Depth of slot vias from far-infrared fringe spacing: limits and scaling

1. Model and scales

I take slot-shaped vias of depth d = 50 µm, etched into a silicon wafer that I treat as a half-space. The slots are empty and infinitely long, with pitch p = 10 µm and void fraction f = 0.3. Light arrives from vacuum at normal incidence with its electric field along the slots. I write σ = 1/λ for the vacuum wavenumber, without a factor 2π, and k = 2πσ. My window runs from 50 to 150 cm⁻¹.

For silicon I use the static dielectric constant ε_s = 11.7 at 300 K (compiled value, Ioffe Institute), and I assume it constant and lossless over the window. Then n_s = √ε_s = 3.42, and I set Δε = ε_s − 1.

The etched region is modelled as a uniform layer with the index n of its lowest optical mode. Constant permittivities bring no length of their own, so n can depend on pσ, f and ε_s alone. If D is the spacing of two adjacent fringes, of orders m and m+1, then

dD = Φ(p/d, m, f, ε_s).

The work is to find Φ and its limits.

2. What a fringe marks

The interface amplitudes are r₁ = (1−n)/(1+n) and r₂ = (n−n_s)/(n+n_s), and the round-trip phase is φ = 4πndσ. The reflectance is

R = (r₁² + r₂² + 2r₁r₂ cos φ)/(1 + r₁²r₂² + 2r₁r₂ cos φ).

For 1 < n < n_s the product r₁r₂ is positive and R rises with cos φ. At cos φ = 1 it equals R₀ = [(n_s−1)/(n_s+1)]², whatever n is. So the maxima that reach R₀ sit at φ = 2πm even when n varies with σ:

2dσ_m n(σ_m) = m.

Subtracting adjacent orders gives

d = 1/(2n_g D), with n_g = [σ_{m+1}n(σ_{m+1}) − σ_m n(σ_m)]/D.

This n_g is the group index averaged over the spacing. For constant n it reduces to d = 1/(2nD).

3. Pitch: the small limit

The mode profile u(x) has period p and obeys u″ + k²[ε(x) − n²]u = 0. Equivalently, n² is the largest value over periodic u of

[⟨εu²⟩ − ⟨u′²⟩/k²]/⟨u²⟩.

The trial u = 1 gives n² ≥ ε̄, where ε̄ = ε_s − fΔε. The quotient also shows that n² stays below ε_s and never falls as σ grows. Hence 1 < n < n_s, as section 2 needs.

For small pσ I put u = 1 + v with ⟨v⟩ = 0. A Fourier component of ε at G = 2πj/p drives v_G = k²ε_G/G². Averaging the mode equation then gives n² = ε̄ + k² Σ|ε_G|²/G², summed over G ≠ 0. For slots |ε_G| = Δε|sin(πjf)|/(π|j|), and the sum yields

n² = ε̄ + (π²/3)(pσ)² f²(1−f)²Δε² + O((pσ)⁴).

With n₀ = √ε̄ this reads n ≈ n₀ + aσ², where a = π²p²f²(1−f)²Δε²/(6n₀). Inserting it in n_g gives

n_g ≈ n₀(1 + B), B = π²f²(1−f)²Δε²(pQ)²/(2ε̄),
Q² = (σ_m² + σ_mσ_{m+1} + σ_{m+1}²)/3.

A depth computed with n₀ is therefore too large by the relative amount B. Using the local index n(Q) = n₀(1 + B/3) removes one third of that bias to this order; the group index removes all of it.

4. Pitch: crossover and the large limit

Replacing ε(x) by ε_s cannot lower any modal n², so the second mode has n² ≤ ε_s − 1/(pσ)². It is evanescent when pσn_s < 1. The same condition keeps the first diffraction orders in silicon evanescent. At the top of my window the crossover pitch 1/(n_sσ) is 19.5 µm, and the chosen pitch lies below it.

For pσ → ∞ at fixed f, the lowest mode is confined to a silicon wall of width (1−f)p and vanishes at its edges to leading order. Half a transverse wavelength fits in the wall, so

n² ≈ ε_s − 1/[2(1−f)pσ]².

This is the index of one mode. Further modes propagate in this limit, so the single-layer fringe relation loses its premise.

5. Void fraction

In the small-pitch limit the index goes from n₀ ≈ n_s[1 − fΔε/(2ε_s)] at small f to n₀ ≈ 1 + (1−f)Δε/2 near f = 1. At fixed D, an error δf in the void fraction I enter gives

δd/d = +Δε δf/(2ε̄).

The sign is positive because more void lowers the index. The coefficient rises from 0.457 at f → 0 to 5.35 at f → 1 and passes 1 at f = ε_s/Δε − 1/2 = 0.593. For my array it is 0.630, so δf = 0.01 shifts the depth by 0.630 %, or 0.315 µm.

This error equals the pitch bias B when

pQ = √(δf/Δε)/[πf(1−f)].

With the Q of section 8 the crossover is at p = 5.41 µm. My pitch is larger, so an uncorrected pitch bias outweighs this void error.

The fringe height has limits too. At cos φ = −1 the reflectance is [(n_s−n²)/(n_s+n²)]², so in the small-pitch limit the height C = R₀ − R_min behaves as

C ≈ 4R₀f/n_s for f → 0,
C ≈ 4R₀n_s(1−f) for f → 1.

Between them C peaks at R₀ where n² = n_s, that is at f = n_s/(n_s+1) = 0.774.

6. Index error of any size

For constant true index n, let the index I enter be n(1+u). The inferred depth is d/(1+u), so

d_est/d = 1 − u + u² − … for |u| < 1,
d_est/d ≈ 1/u − 1/u² for u ≫ 1.

The first term is the rule δd/d = −δn/n. The crossover is u = 1: the linear rule predicts zero depth there, while the full ratio is 1/2. With dispersion the same rule holds for n_g.

If I ignore the voids and enter n_s in place of n₀, then u = 0.174. The full ratio is 0.852, and the linear rule gives 0.826.

7. Depth against window and resolution

With constant index n₀ the spacing is D₀ = 1/(2n₀d) = 34.3 cm⁻¹. A window of width W is sure to hold two maxima when W ≥ 2D₀, hence when d ≥ 1/(n₀W) = 34.3 µm. For depths between half this value and the value itself, the outcome depends on where the maxima fall.

At the deep end, let the spectrometer average uniformly over a width w = 4 cm⁻¹. The fundamental of the fringe pattern is multiplied by

sin(πw/D₀)/(πw/D₀) ≈ 1 − (2πn₀dw)²/6.

For my depth the factor is 0.978. At w = D₀ every harmonic averages to zero, which puts the deep crossover at d = 1/(2n₀w) = 429 µm.

8. Numbers for the array

To test the pitch correction I solve the slot mode without expanding in pσ. Matching u and u′ at the walls gives, with b = √(ε_s−n²) and α = √(n²−1),

b tan[πpσ(1−f)b] = α tanh[πpσfα].

Together with 2dσn = m this places order 2 at 68.33 cm⁻¹ and order 3 at 102.0 cm⁻¹. The results are:

Spacing D: 33.62 cm⁻¹
Q: 85.7 cm⁻¹
Depth from n₀: 51.04 µm
Predicted bias B: 2.16 %
Depth from n₀(1+B): 49.96 µm

The correction removes more than nine tenths of the depth error in this model. The working relation for the array is therefore d = 1/[2n₀(1+B)D], under the single-mode condition pσn_s < 1 and to second order in pσ.

How far in pσ does the second-order index n₀ + aσ² follow the full slot mode? The plot compares the two at fixed f = 0.3 and ε_s = 11.7, with the constant n₀ as a horizontal line. At the array's pQ = 0.0857 the curves nearly coincide, while at the single-mode limit pσ = 1/n_s = 0.292 the second-order index lies visibly above the full one.

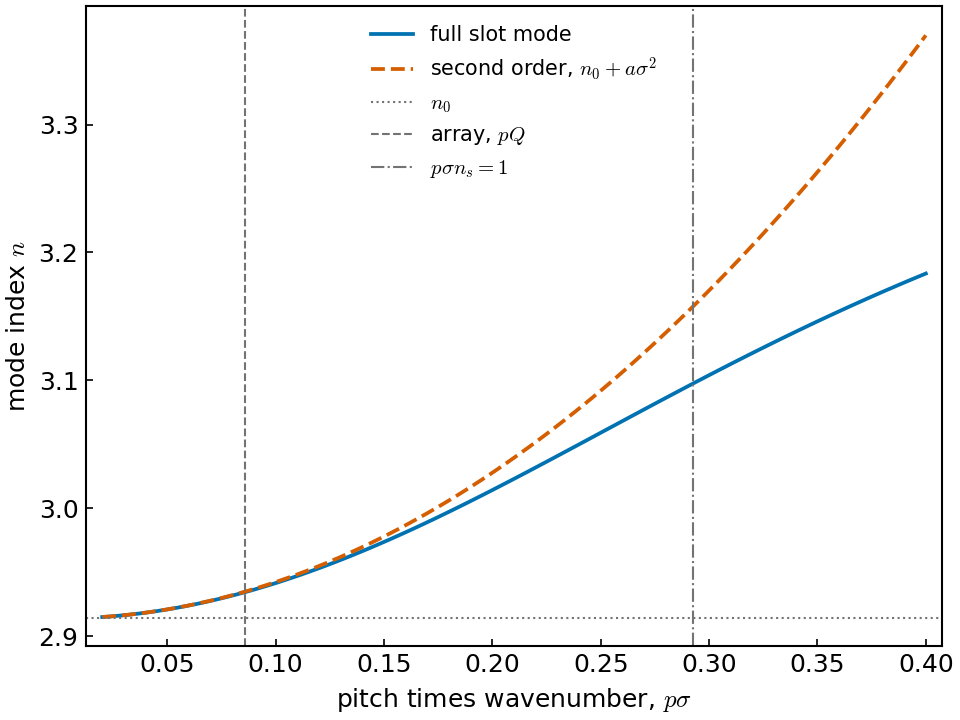

